# Speed bound for cyclic via etching with protected sidewalls

A deep via hole is etched into silicon by alternating two steps. A deposition step coats all surfaces of the hole with polymer. An etch step removes polymer from floor and wall, and removes silicon from the floor once the floor is bare. The derivation below gives the largest mean speed at which the floor can advance while the coated wall stays protected:

$$U=R\,\frac{g}{g+v_w}\left(1-\frac{v_w}{v_f}\right).\tag{1}$$

The cycle period does not appear in $U$. The bound is first proved for step lengths that may vary from cycle to cycle. A periodic schedule that attains it is then constructed.

## 1. Premises and conventions

All rates are positive magnitudes, and polymer thickness is measured normal to the surface that carries it.

| Symbol | Meaning |
|---|---|
| $g$ | polymer growth rate on floor and wall during deposition |
| $v_f$ | polymer removal rate on the floor during etching |
| $v_w$ | polymer removal rate on the wall during etching |
| $R$ | rate at which a bare floor advances into silicon during etching |
| $D(t)$, $E(t)$ | total deposition time and total etch time up to time $t$ |
| $z(t)$ | silicon depth removed up to time $t$ |

The premises are these.

1. The four rates are constant in time and independent of depth, and $v_w<v_f$.
2. At each moment the process is either depositing or etching, and a finite time contains finitely many steps. Switching takes no time, so
$$D(t)+E(t)=t.\tag{2}$$
3. The process starts at $t=0$ with a deposition step. At that moment the hole already has a short wall, and both this wall and the floor are bare.
4. No silicon is removed from the floor during deposition or while polymer covers the floor.
5. The advancing floor leaves new rings of wall behind it. A new ring is bare until the next deposition step. From that step onward it must be protected, which means that no etch interval of non-zero length may pass while it is bare.

Premise 5 lets the polymer on a ring reach zero thickness at the last instant of an etch step, because the next deposition step then begins at once. It places no condition on a ring during the etch step in which the ring is formed. Section 6 treats the sideways attack during that interval.

## 2. The wall balance

Consider the wall that exists at $t=0$, and let $w(t)$ be its polymer thickness. During deposition $w$ grows at the rate $g$. If the wall is protected, polymer is present throughout the etch time, apart from isolated instants, so $w$ falls at the rate $v_w$ during all of it. Adding up the two contributions from $w(0)=0$ gives

$$w(t)=g\,D(t)-v_w\,E(t).\tag{3}$$

A thickness cannot be negative. Protection therefore requires, at every time $t$,

$$g\,D(t)\ge v_w\,E(t).\tag{4}$$

With $D=t-E$ from equation (2), this becomes $g\,t\ge(g+v_w)\,E(t)$, or

$$E(t)\le\frac{g}{g+v_w}\,t.\tag{5}$$

The wall thus limits the share of time that can be spent etching. The limit contains no step length, because equation (3) depends on the total times and not on how they are divided into steps.

## 3. The floor balance

Let $f(t)$ be the polymer thickness on the floor. Split the etch time into a part $E_c(t)$, during which polymer is being cleared from the floor, and a part $E_b(t)$, during which the floor is bare:

$$E(t)=E_c(t)+E_b(t).\tag{6}$$

The floor polymer grows at $g$ for the time $D$ and falls at $v_f$ for the time $E_c$. Since $f(0)=0$,

$$f(t)=g\,D(t)-v_f\,E_c(t).\tag{7}$$

Silicon is removed at the rate $R$ during the bare part of the etch time and at no other time, by premise 4. Hence

$$z(t)=R\,E_b(t)=R\,[E(t)-E_c(t)].\tag{8}$$

At a moment $\tau$ when the floor is bare, $f(\tau)=0$, and equation (7) gives $E_c(\tau)=g\,D(\tau)/v_f$. Equation (8) then reads

$$z(\tau)=R\left[E(\tau)-\frac{g}{v_f}D(\tau)\right].\tag{9}$$

Each unit of deposition time therefore costs $g/v_f$ units of etch time for clearing the floor.

## 4. The bound for any sequence of steps

Fix a final time $t$. Let $\tau$ be the last moment in the interval from $0$ to $t$ at which the floor is bare. Such a moment exists because $f$ is continuous and $f(0)=0$. If $\tau<t$, the floor is covered from $\tau$ to $t$, and no silicon is removed in that interval. In either case

$$z(t)=z(\tau).\tag{10}$$

Insert $D(\tau)=\tau-E(\tau)$ into equation (9):

$$z(\tau)=R\left[\left(1+\frac{g}{v_f}\right)E(\tau)-\frac{g}{v_f}\,\tau\right].\tag{11}$$

The coefficient of $E(\tau)$ is positive. At fixed $\tau$, the right side is therefore largest when $E(\tau)$ is as large as the wall permits. Inequality (5), taken at the time $\tau$, gives

$$z(\tau)\le R\,\tau\left[\left(1+\frac{g}{v_f}\right)\frac{g}{g+v_w}-\frac{g}{v_f}\right].\tag{12}$$

Take the factor $g/(g+v_w)$ out of the bracket. The last term becomes $(g+v_w)/v_f$ inside the remaining bracket, so

$$z(\tau)\le R\,\tau\,\frac{g}{g+v_w}\left[1+\frac{g}{v_f}-\frac{g+v_w}{v_f}\right].\tag{13}$$

The two terms $g/v_f$ cancel, and what remains is

$$z(\tau)\le R\,\tau\,\frac{g}{g+v_w}\left(1-\frac{v_w}{v_f}\right)=U\tau.\tag{14}$$

Since $v_w<v_f$, the speed $U$ is positive, and $\tau\le t$ implies $U\tau\le Ut$. Together with equation (10) this yields

$$\frac{z(t)}{t}\le U\qquad\text{for every }t>0.\tag{15}$$

This is the bound. Its proof uses no common period and no fixed ratio of step lengths.

The same argument shows why the condition $v_w<v_f$ is needed. If $v_w\ge v_f$, inequality (14) still holds, but its right side is zero or negative. Since $z$ cannot be negative, $z(t)=0$. No silicon can then be removed from the floor while the wall stays protected.

### A wall that starts with polymer

Suppose that the wall carries a polymer thickness $w_0$ at $t=0$, while the floor is bare. Equation (3) gains the term $w_0$, and the limit on the etch time becomes

$$E(t)\le\frac{g\,t+w_0}{g+v_w}.\tag{16}$$

Insertion into equation (11) gives $z(\tau)\le U\tau+C$, and with equation (10)

$$z(t)\le U\,t+C,\qquad C=\frac{R\,w_0}{g+v_w}\left(1+\frac{g}{v_f}\right).\tag{17}$$

The added depth $C$ does not grow with time. The mean speed is at most $U+C/t$, and this tends to $U$ as $t$ increases. An initial stock of polymer can be spent once, but it does not raise the long-time bound.

## 5. A periodic schedule that attains the bound

Let each cycle consist of a deposition step of length $t_d$ followed by an etch step of length $t_e$, with period $T=t_d+t_e$. Choose the lengths so that the wall loses in the etch step exactly what it gained in the deposition step:

$$g\,t_d=v_w\,t_e.\tag{18}$$

With $t_d+t_e=T$ this gives

$$t_d=\frac{v_w}{g+v_w}\,T,\qquad t_e=\frac{g}{g+v_w}\,T.\tag{19}$$

The floor starts the first cycle bare and receives the thickness $g\,t_d$. Clearing it takes the time

$$t_c=\frac{g\,t_d}{v_f}=\frac{v_w}{v_f}\,t_e,\tag{20}$$

where the second form follows from equation (18). Because $v_w<v_f$, the time $t_c$ is shorter than $t_e$. The floor is therefore cleared within the etch step and stays bare for

$$t_b=t_e-t_c=\left(1-\frac{v_w}{v_f}\right)t_e.\tag{21}$$

The floor is bare again at the end of the cycle, so each later cycle repeats the first. The depth gained per cycle is

$$\Delta=R\,t_b=R\left(1-\frac{v_w}{v_f}\right)\frac{g}{g+v_w}\,T=U\,T.\tag{22}$$

The mean speed over each complete cycle is $\Delta/T=U$.

It remains to check the protection of every ring. A ring formed in one etch step is bare when that step ends. The next deposition step gives it the thickness $g\,t_d$. The following etch step removes $v_w\,t_e$, which equals $g\,t_d$ by equation (18), so the thickness reaches zero at the last instant of that step. The ring is then in the same state as one cycle earlier, and the argument repeats. The wall present at $t=0$ follows the same sequence from the first cycle onward. All rings are protected in the sense of premise 5.

The bound is therefore a maximum: it is reached at the end of every complete cycle, for every choice of $T>0$.

### Why a different division of the cycle does not help

Let $x=t_d/T$ be the share of deposition in a periodic schedule. If the floor is cleared in each cycle, the mean speed is

$$S(x)=\frac{R}{T}\left(t_e-\frac{g\,t_d}{v_f}\right)=R\left[1-\left(1+\frac{g}{v_f}\right)x\right].\tag{23}$$

Two values of $x$ delimit the useful range:

$$x_*=\frac{v_w}{g+v_w},\qquad x_0=\frac{v_f}{g+v_f}.\tag{24}$$

At $x_*$ the wall balance (18) holds. At $x_0$ the etch step is just long enough to clear the floor, and $S(x_0)=0$. Since $1+g/v_f=1/x_0$, equation (23) can be written as $S(x)=R(1-x/x_0)$, and therefore

$$U=S(x_*)=R\left(1-\frac{x_*}{x_0}\right).\tag{25}$$

The speed falls linearly as $x$ rises from $x_*$ to $x_0$. More deposition than the wall needs thus costs speed. For $x<x_*$ the speed $S(x)$ exceeds $U$, but a newly coated ring loses its polymer after the time $g\,t_d/v_w$, which is then shorter than $t_e$. The ring is exposed for the rest of the etch step. The gain in speed is obtained by giving up protection.

## 6. What the period does set

The speed $U$ is independent of $T$, but several lengths are proportional to it. The depth per cycle is $\Delta=UT$. The greatest polymer thickness in the schedule of Section 5 is

$$h=g\,t_d=\frac{g\,v_w}{g+v_w}\,T.\tag{26}$$

The sideways attack on fresh rings also scales with $T$. Let bare wall silicon be removed sideways at a constant rate $s$ during etching. The first ring formed in an etch step is bare from the moment the floor is cleared until the step ends, which is the time $t_b$. Later rings of the same step are bare for a shorter time. The greatest sideways removal per ring is therefore

$$u=s\,t_b=\frac{s}{R}\,\Delta=\frac{s}{R}\,U\,T.\tag{27}$$

A limit $u\le u_{\max}$ on this removal gives a limit on the period,

$$T\le\frac{R\,u_{\max}}{s\,U}.\tag{28}$$

Within the premises, the period can be shortened to meet this limit without loss of mean speed.

Two changes of the premises make the speed depend on the period.

**Idle time.** Let each cycle contain an additional time $\theta$ in which polymer neither grows nor is removed and no silicon is etched. The depth per cycle remains $UT$, where $T$ is the active time, but the cycle lasts $T+\theta$. The mean speed becomes

$$S_\theta=U\,\frac{T}{T+\theta}.\tag{29}$$

It rises with $T$ and tends to $U$ for $T\gg\theta$.

**A fixed polymer reserve.** Require that the newest coated ring still carries a thickness $\delta$ at the end of the etch step. The wall condition is then $g\,t_d-v_w\,t_e\ge\delta$. By equation (23) the speed at fixed $T$ falls with the deposition share, so the best choice is equality. With $t_d+t_e=T$,

$$t_d=\frac{v_w\,T+\delta}{g+v_w},\qquad t_e=\frac{g\,T-\delta}{g+v_w}.\tag{30}$$

Insertion into equation (23) gives

$$S_\delta=U-\frac{R\,\delta}{(g+v_w)\,T}\left(1+\frac{g}{v_f}\right),\tag{31}$$

provided that $T$ is long enough for the right side to be non-negative. The loss is inversely proportional to $T$. If instead the reserve is a fixed fraction of the deposited thickness, $\delta=\eta\,g\,t_d$ with $0\le\eta<1$, the wall condition is $(1-\eta)\,g\,t_d=v_w\,t_e$. This fixes the ratio $t_d/t_e$, and the speed is again independent of the period.

## 7. Dependence on the rates

Division of numerator and denominator in equation (1) by $g\,v_w$ gives a compact form:

$$\frac{U}{R}=\frac{1/v_w-1/v_f}{1/v_w+1/g}.\tag{32}$$

The derivatives of $U$ with respect to the three polymer rates are

$$\frac{\partial U}{\partial g}=\frac{R\,v_w}{(g+v_w)^2}\left(1-\frac{v_w}{v_f}\right),\tag{33}$$

$$\frac{\partial U}{\partial v_f}=\frac{R\,g\,v_w}{v_f^2\,(g+v_w)},\tag{34}$$

$$\frac{\partial U}{\partial v_w}=-\frac{R\,g}{(g+v_w)^2}\left(1+\frac{g}{v_f}\right).\tag{35}$$

The first two are positive and the third is negative. Faster growth and faster clearing of the floor raise the bound, and faster loss of wall polymer lowers it.

Two limits separate the costs of deposition and clearing:

$$\lim_{g\to\infty}U=R\left(1-\frac{v_w}{v_f}\right),\qquad \lim_{v_f\to\infty}U=R\,\frac{g}{g+v_w}.\tag{36}$$

In the first limit the deposition step takes a vanishing share of the cycle. The speed still stays below $R$, because by equation (20) the fraction $v_w/v_f$ of every etch step is spent on clearing the floor, whatever the value of $g$. In the second limit clearing takes no time, and the remaining loss is the deposition time.

The sign of equation (35) matters when $v_w$ is known to lie in an interval from $v_1$ to $v_2$, with $v_2<v_f$. Set the step lengths by $g\,t_d=v_2\,t_e$. For every $v_w$ in the interval, $v_w\,t_e\le g\,t_d$, so each coated ring is protected. The floor speed (23) does not contain $v_w$ once the step lengths are fixed. The schedule therefore delivers the value of $U$ calculated with $v_2$, which is the smallest value of the bound in the interval.

## 8. Numerical illustration: cold walls

A model via with cold walls has $v_w=$ 0.2 nm/s and $g=$ 3 nm/s. The floor clearing rate is assumed to be $v_f=$ 10 nm/s, and the bare-floor silicon rate is assumed to be $R=$ 100 nm/s. These values satisfy $v_w<v_f$. Equation (1) gives

$$\frac{U}{R}=\frac{g}{g+v_w}\left(1-\frac{v_w}{v_f}\right)=0.9187,$$

and hence a greatest mean speed of $U=$ 91.9 nm/s.

The wall balance (18) requires $t_e/t_d=g/v_w=$ 15. Equations (19) to (22) then give the following schedules for two chosen periods.

| Quantity | First schedule | Second schedule |
|---|---|---|
| period $T$ (s) | 4 | 8 |
| deposition $t_d$ (s) | 0.250 | 0.500 |
| clearing the floor $t_c$ (s) | 0.0750 | 0.150 |
| etching bare silicon $t_b$ (s) | 3.67 | 7.35 |
| depth per cycle $\Delta$ (nm) | 368 | 735 |
| mean speed $\Delta/T$ (nm/s) | 91.9 | 91.9 |

Doubling the period doubles every step length and the depth per cycle, while the mean speed stays the same.

Of each cycle, 6.25 % is deposition and 1.88 % is clearing of the floor. The limits (36) show what could be gained by changing one polymer rate alone. Unlimited growth rate would raise the bound to 98 nm/s, and unlimited floor clearing rate would raise it to 93.8 nm/s. In this model the deposition time is thus the larger of the two losses. The speeds rest on the assumed $v_f$ and $R$, whereas the ratio $t_e/t_d$ follows from the two given rates alone.

The bound $U$ at finite growth rates $g$ is compared with its limit for unlimited growth, as a function of $v_w$ at fixed $v_f=$ 10 nm/s and $R=$ 100 nm/s. All curves reach zero at $v_w=v_f$, but the slower the growth, the more steeply the speed falls at small $v_w$.

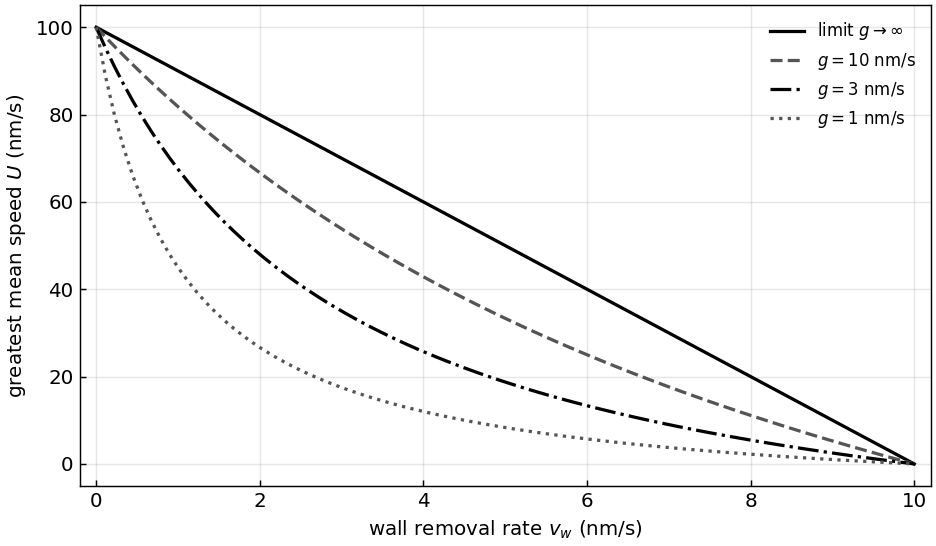

